# Ashby–Brown contrast of a coherent spherical precipitate

## Setting and result

**Geometry.** A coherent sphere of radius $r_0$ sits at mid-depth in a crystalline foil of thickness $t$. The origin is the sphere's centre, $z$ runs along the electron beam, and $x$ along the diffraction vector $\mathbf g$, which lies in the foil plane. Convention: $|\mathbf g|=1/d$, without a factor $2\pi$.

**Misfit.** With stress-free lattice parameters $a_p$ (particle) and $a_m$ (matrix), $\delta=(a_p-a_m)/a_m$. The displacement $\mathbf R$ of each atom is counted from its site in the undisturbed matrix lattice. $K$ is a bulk modulus, $G$ a shear modulus; the indexes $p$ and $m$ stand for particle and matrix.

**Imaging.** Two beams, deviation parameter $s=0$, no absorption, extinction distance $\xi_g$, incident intensity 1. The dark-field image is $I_g=|\phi_g|^2$. Lengths in units of $\xi_g$ are written in capitals:

$$X=x/\xi_g,\quad Y=y/\xi_g,\quad T=t/\xi_g,\quad \rho=\sqrt{X^2+Y^2}.$$

Depth $Z$ runs from 0 at the entrance face to $T$, and $u=Z-T/2$ is depth counted from the centre.

**Width.** $W$ is the distance between the outermost points on the $x$ axis at which $I_g$ equals a chosen level $q$. It is used where $W>2r_0$.

**Result.**

1. The displacement field is
$$\mathbf R=\varepsilon\,\mathbf r\ (r<r_0),\qquad \mathbf R=\varepsilon r_0^3\,\frac{\mathbf r}{r^3}\ (r>r_0),\qquad \varepsilon=\frac{3K_p\,\delta}{3K_p+4G_m}.$$
2. The line $x=0$, perpendicular to $\mathbf g$, shows no contrast.
3. At fixed $T$ and $q$, $W/\xi_g$ is a function of $|P|$, where
$$P=\frac{\varepsilon g r_0^3}{\xi_g^2}.$$
4. For integer $T=n$ and columns that miss the sphere ($\rho>r_0/\xi_g$), to lowest order in $P$ and with the foil faces moved to infinity in the integral over depth,
$$I_g=\left[8\pi^3P\,\frac{X}{\rho}\,K_1(2\pi\rho)\right]^2,\qquad K_1\!\left(\frac{\pi W}{\xi_g}\right)=\frac{\sqrt q}{8\pi^3|P|},$$
where $K_1$ is the modified Bessel function, not a modulus.

**Equal moduli.** If both crystals have the same moduli and Poisson ratio $\nu=1/3$, then $K=2G(1+\nu)/[3(1-2\nu)]=8G/3$, and $\varepsilon=8\delta/(8+4)=2\delta/3$.

## Route 1: force balance and Bloch waves

### 1a. Displacement from force balance

By symmetry $\mathbf R=u_r(r)\,\hat{\mathbf r}$. A radial field has no curl, so the equilibrium equation of isotropic elasticity reduces to $\nabla(\nabla\cdot\mathbf R)=0$. The misfit strain is uniform inside the sphere and adds no body force there. Hence in each region

$$\frac{1}{r^2}\frac{d}{dr}(r^2u_r)=\text{const}\quad\Rightarrow\quad u_r=Ar+\frac{D}{r^2}.$$

- Inside: finite at $r=0$, so $D=0$ and $u_r=\varepsilon r$, with $\varepsilon$ to be found.
- Outside: zero at infinity, so $A=0$.
- Coherence makes $u_r$ continuous at $r_0$, so $D=\varepsilon r_0^3$.

The radial stress must be continuous too.

- Inside, the elastic strain is the total strain less the misfit, $\varepsilon-\delta$ along each axis. So $\sigma_r=3K_p(\varepsilon-\delta)$.
- Outside, the dilatation vanishes. So $\sigma_r=2G_m\,du_r/dr=-4G_m\varepsilon r_0^3/r^3$, which is $-4G_m\varepsilon$ at $r_0$.

Equating,

$$3K_p(\varepsilon-\delta)=-4G_m\varepsilon\quad\Rightarrow\quad\varepsilon=\frac{3K_p\delta}{3K_p+4G_m}.$$

The bulk modulus of the matrix drops out because the matrix is sheared without dilatation.

### 1b. Wave equations in a column

Put $\alpha=2\pi\,\mathbf g\cdot\mathbf R$. In the column approximation the two-beam (Howie–Whelan) equations at $s=0$ are

$$\frac{d\phi_0}{dZ}=i\pi e^{i\alpha}\phi_g,\qquad \frac{d\phi_g}{dZ}=i\pi e^{-i\alpha}\phi_0,\qquad \phi_0(0)=1,\ \phi_g(0)=0.$$

Set $\phi_g=\Phi e^{-i\alpha}$, which leaves the intensity unchanged, and $B=d(\mathbf g\cdot\mathbf R)/dZ$. Then

$$\frac{d\phi_0}{dZ}=i\pi\Phi,\qquad \frac{d\Phi}{dZ}=i\pi\phi_0+2\pi iB\,\Phi.$$

The displacement now enters through the local lattice tilt $B$.

**Line of no contrast.** Both inside and outside the sphere $\mathbf g\cdot\mathbf R$ is proportional to $x$. In a column at $x=0$, $B=0$ at every depth. The equations are those of the perfect foil, and $I_g=\sin^2\pi T$, the background.

**Scaling.** For a column that misses the sphere,

$$\mathbf g\cdot\mathbf R=\frac{g\varepsilon r_0^3\,x}{r^3}=\frac{PX}{(\rho^2+u^2)^{3/2}},\qquad B=-\frac{3PXu}{(\rho^2+u^2)^{5/2}}.$$

The equations and the entrance conditions contain $P$, $X$, $Y$ and $T$, and no other parameter. So $I_g$ is a function of these four.

**Sign of $P$.** If $(\phi_0,\phi_g)$ solves the equations for $\alpha$, then $(\phi_0^*,-\phi_g^*)$ solves them for $-\alpha$. So $I_g$ is unchanged by $P\to-P$ or $X\to-X$, and the two edges of the image lie at equal distances from the line of no contrast. With $Y=0$ and $I_g=q$, $W/\xi_g$ is a function of $|P|$, $T$ and $q$.

### 1c. Width from scattering between Bloch waves

The perfect foil has the Bloch-wave amplitudes $\psi_\pm=(\phi_0\pm\Phi)/\sqrt2$, which propagate as $e^{\pm i\pi Z}$. Take out these factors, $\psi_\pm=a_\pm e^{\pm i\pi Z}$:

$$\frac{da_+}{dZ}=i\pi B\,(a_+-a_-e^{-2\pi iZ}),\qquad \frac{da_-}{dZ}=i\pi B\,(a_--a_+e^{2\pi iZ}).$$

Both start at $1/\sqrt2$. To first order in $P$ this value stands on the right-hand sides. For $T=n$ the factors $e^{\pm i\pi n}$ both equal $(-1)^n$, so

$$\Phi(n)=(-1)^n\,\frac{a_+(n)-a_-(n)}{\sqrt2}=-(-1)^n\pi\int_0^nB\sin(2\pi Z)\,dZ.$$

With $\sin2\pi Z=(-1)^n\sin2\pi u$ and the foil faces moved to infinity in the integral,

$$\Phi(n)=3\pi PX\int_{-\infty}^{\infty}\frac{u\sin2\pi u}{(\rho^2+u^2)^{5/2}}\,du.$$

Basset's integral of order 2 reads, for $k,\rho>0$,

$$\int_{-\infty}^{\infty}\frac{\cos ku}{(\rho^2+u^2)^{5/2}}\,du=\frac{2k^2K_2(k\rho)}{3\rho^2}.$$

Apply $-d/dk$ and use $d[v^2K_2(v)]/dv=-v^2K_1(v)$:

$$\int_{-\infty}^{\infty}\frac{u\sin ku}{(\rho^2+u^2)^{5/2}}\,du=\frac{2k^2K_1(k\rho)}{3\rho}.$$

At $k=2\pi$ this gives

$$\Phi(n)=8\pi^3P\,\frac{X}{\rho}\,K_1(2\pi\rho).$$

The amplitude of zeroth order, $i\sin\pi n$, is zero, so the square of this expression is the leading term of $I_g$. On the $x$ axis $|X|=\rho=W/(2\xi_g)$ at the contour, which gives the width formula. Since $K_1$ falls steadily from infinity to zero, the formula has one root, and at fixed $q$ the ratio $W/\xi_g$ grows with $|P|$.

## Route 2: least energy and a sum over scattering histories

### 2a. Displacement from least energy

The elastic energy is a convex function of the displacement. Averaging a field over all rotations about the centre therefore cannot raise its energy, and the minimum can be sought among radial fields $u_r(r)$. Let $\theta=u_r'+2u_r/r$ be the dilatation. The energy density of the matrix is

$$w=\frac{K_m}{2}\theta^2+\frac{2G_m}{3}\left(u_r'-\frac{u_r}{r}\right)^2.$$

In the particle $\theta$ is replaced by $\theta-3\delta$ and the moduli by $K_p$, $G_p$. Fix the interface displacement at $u_r(r_0)=\varepsilon r_0$ and minimise each side.

**Inside.** The shear term is at least zero. By Gauss's theorem the mean of $\theta$ over the sphere is $3\varepsilon$. The mean of a square is at least the square of the mean, so

$$E_{\rm in}\ge\frac{4\pi r_0^3}{3}\cdot\frac{K_p}{2}\,(3\varepsilon-3\delta)^2=6\pi K_pr_0^3(\varepsilon-\delta)^2.$$

Equality needs uniform $\theta$ and no shear: $u_r=\varepsilon r$.

**Outside.** Expanding the squares gives the identity

$$r^2\left(u_r'-\frac{u_r}{r}\right)^2=r^2\theta^2-3\frac{d}{dr}(r\,u_r^2).$$

With $r\,u_r^2\to0$ at infinity,

$$E_{\rm out}=4\pi\int_{r_0}^\infty\left(\frac{K_m}{2}+\frac{2G_m}{3}\right)\theta^2r^2\,dr+8\pi G_mr_0\,u_r(r_0)^2\ \ge\ 8\pi G_mr_0^3\varepsilon^2.$$

Equality needs $\theta=0$, so $r^2u_r$ is constant and $u_r=\varepsilon r_0^3/r^2$.

**Interface.** What remains is a parabola in $\varepsilon$:

$$E(\varepsilon)=2\pi r_0^3\left[3K_p(\varepsilon-\delta)^2+4G_m\varepsilon^2\right].$$

Setting $dE/d\varepsilon=0$ gives $3K_p(\varepsilon-\delta)+4G_m\varepsilon=0$, hence $\varepsilon=3K_p\delta/(3K_p+4G_m)$.

### 2b. Sum over histories

Follow an electron down a column. In a slice $dZ$ it is scattered from beam 0 to beam $g$ with amplitude $i\pi e^{-i\alpha}dZ$, and back with amplitude $i\pi e^{i\alpha}dZ$. The phases follow from shifting the lattice by $\mathbf R$, which multiplies the Fourier coefficient $V_{\mathbf g}$ of the potential by $e^{-2\pi i\mathbf g\cdot\mathbf R}$. An electron that leaves in beam $g$ has been scattered an odd number of times:

$$\phi_g(T)=\sum_{m=0}^\infty(i\pi)^{2m+1}\!\!\int\limits_{0<Z_1<\dots<Z_{2m+1}<T}\!\!\exp\Big[i\sum_{j=1}^{2m+1}(-1)^j\alpha(Z_j)\Big]\,dZ_1\cdots dZ_{2m+1}.$$

Term $m$ is at most $(\pi T)^{2m+1}/(2m+1)!$ in modulus, so the series converges for every $T$.

**Line of no contrast.** At $x=0$ the field of 2a gives $\alpha=0$ at every depth. Each exponential is 1, and the series sums to $i\sin\pi T$, the amplitude of the perfect foil.

**Scaling.** Outside the sphere's outline

$$\alpha=\frac{2\pi PX}{(\rho^2+u^2)^{3/2}}.$$

Every term is then a function of $P$, $X$, $Y$ and $T$, and so is the sum. Reversing the sign of $\alpha$ turns each term into minus its complex conjugate, because each carries an odd power of $i$. So $I_g$ depends on $|P|$ and $|X|$, and the contour $I_g=q$ on the $x$ axis again fixes $W/\xi_g$ as a function of $|P|$, $T$ and $q$.

### 2c. Width from one marked scattering

To first order in $\alpha$, one scattering event in each history carries the factor $\mp i\alpha$, and all others are those of the perfect foil. Let the marked event lie at depth $Z$. Summed over the other events, the amplitude for staying in a beam over a length $L$ is $\cos\pi L$, and that for changing beams is $i\sin\pi L$.

- Marked event $0\to g$: $\;\cos\pi Z\cdot(i\pi)(-i\alpha)\cdot\cos\pi(T-Z)=\pi\alpha\cos\pi Z\cos\pi(T-Z)$.
- Marked event $g\to0$: $\;i\sin\pi Z\cdot(i\pi)(i\alpha)\cdot i\sin\pi(T-Z)=\pi\alpha\sin\pi Z\sin\pi(T-Z)$.

The sum is $\pi\alpha\cos\pi(T-2Z)=\pi\alpha\cos2\pi u$, so

$$\phi_g(T)=i\sin\pi T+\pi\int_0^T\alpha\cos(2\pi u)\,dZ.$$

For $T=n$ the first term vanishes. Basset's integral of order 1, with the faces moved to infinity, is

$$\int_{-\infty}^{\infty}\frac{\cos2\pi u}{(\rho^2+u^2)^{3/2}}\,du=\frac{4\pi K_1(2\pi\rho)}{\rho}.$$

Hence

$$\phi_g(n)=\pi\cdot2\pi PX\cdot\frac{4\pi K_1(2\pi\rho)}{\rho}=8\pi^3P\,\frac{X}{\rho}\,K_1(2\pi\rho).$$

This is the amplitude of Route 1, and the width formula follows by setting its square equal to $q$ on the $x$ axis.

## Numbers: a model of Co precipitates in Cu, g = 200

**Matrix.** Compiled room-temperature values for Cu (Blaschke): $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa, $C_{44}=$ 75.7 GPa. The isotropic model matrix takes the Voigt average $G_m=(C_{11}-C_{12}+3C_{44})/5=$ 54.8 GPa.

**Assumed parameters.** Particle bulk modulus $K_p=$ 200 GPa, misfit $\delta=$ −0.02, matrix lattice parameter $a_m=$ 0.36 nm, extinction distance $\xi_g=$ 30 nm. The widths below are therefore those of the model.

**Constrained strain.** $\varepsilon=$ −0.0146, and $g=2/a_m=$ 5.56 nm$^{-1}$.

**Widths** for $n=$ 4 and the level $q=$ 0.02. The last column is the largest phase $|\alpha|=2\pi|P|/X^2$ in the column at $x=W/2$, $y=0$.

| $r_0$ (nm) | $\lvert P\rvert$ | $W/\xi_g$ | $W$ (nm) | largest $\lvert\alpha\rvert$ (rad) |
|---|---|---|---|---|
| 3 | 0.00244 | 0.516 | 15.5 | 0.230 |
| 4 | 0.00579 | 0.723 | 21.7 | 0.278 |
| 5 | 0.0113 | 0.895 | 26.8 | 0.355 |

- In each row $W>2r_0$, so the two points on the $x$ axis that define $W$ lie outside the particle's outline.
- From the first row to the last, $r_0$ grows by a factor 1.67 and $W$ by a factor 1.73.
- For the last row, moving the foil faces to infinity changes the integral by 0.54 %.

**Reading the formula backwards.** A width $W$ gives $|P|=\sqrt q/[8\pi^3K_1(\pi W/\xi_g)]$. With $g$ and $\xi_g$ known this fixes the product $|\varepsilon|r_0^3$. A separate value of $r_0$ is needed to obtain $|\varepsilon|$, and $|\delta|$ then follows from the moduli.

The step from a width back to $|P|$ can be read from the plot of $W/\xi_g$ against $|P|$, drawn from the Bessel formula for integer $T$ at the fixed levels $q=$ 0.01, 0.02 and 0.04. Each curve rises steadily, so a width measured at a known level fixes one value of $|P|$; the points are the three rows of the table. At the same $|P|$ a lower level gives a larger width, so the level must be known before the curve is read.

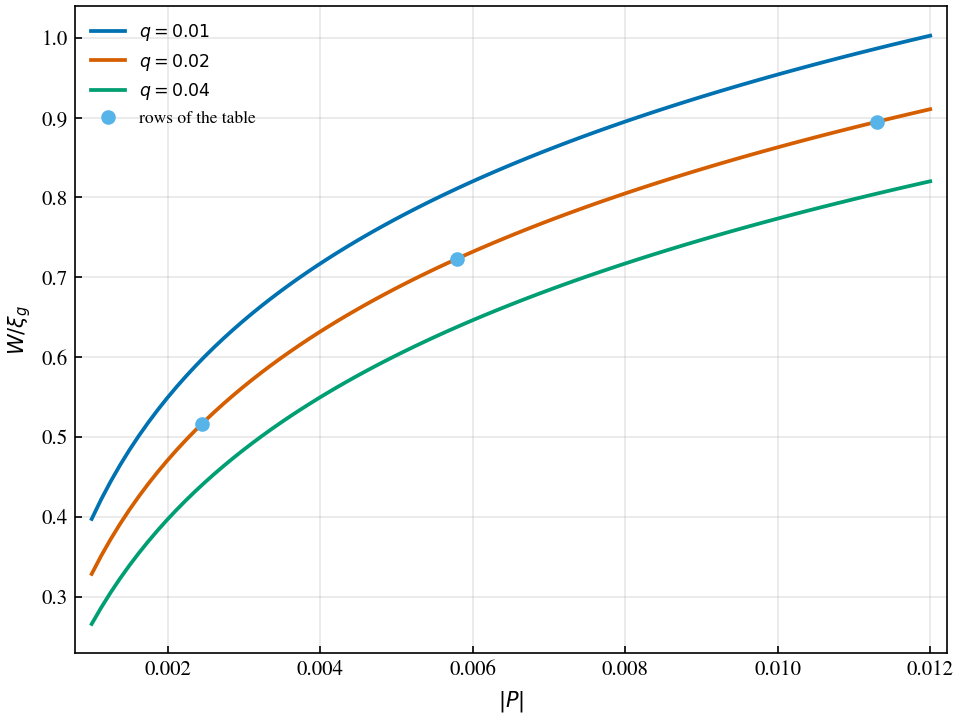

## What each route assumes

**Both routes**

- Linear isotropic elasticity, a coherent interface, and the displacement field of an infinite matrix, used unchanged in the foil.
- Two beams, $s=0$, no absorption, independent columns, sphere at mid-depth.
- The same $\xi_g$ in particle and matrix for columns that cut the sphere. This enters the line of no contrast where it crosses the particle. The scaling with $P$ uses columns that miss the particle.
- For the Bessel formula: integer $T$, columns that miss the sphere, first order of the amplitude in $P$, and foil faces so far away that the part of the integral over depth beyond them is small compared with the whole integral.

**Route 1**

- Force balance at every point, with continuous displacement and radial stress at the interface.
- A displacement that can be differentiated along the column, since the tilt $B$ drives the scattering between Bloch waves.

**Route 2**

- Positive moduli, so that the energy is convex, and a field with $r\,u_r^2\to0$ at infinity. Continuity of stress is not imposed; it results from the minimum over $\varepsilon$.
- Scattering amplitudes that multiply along a history and add over histories. The phase $\alpha$ enters directly, and its derivative is not needed.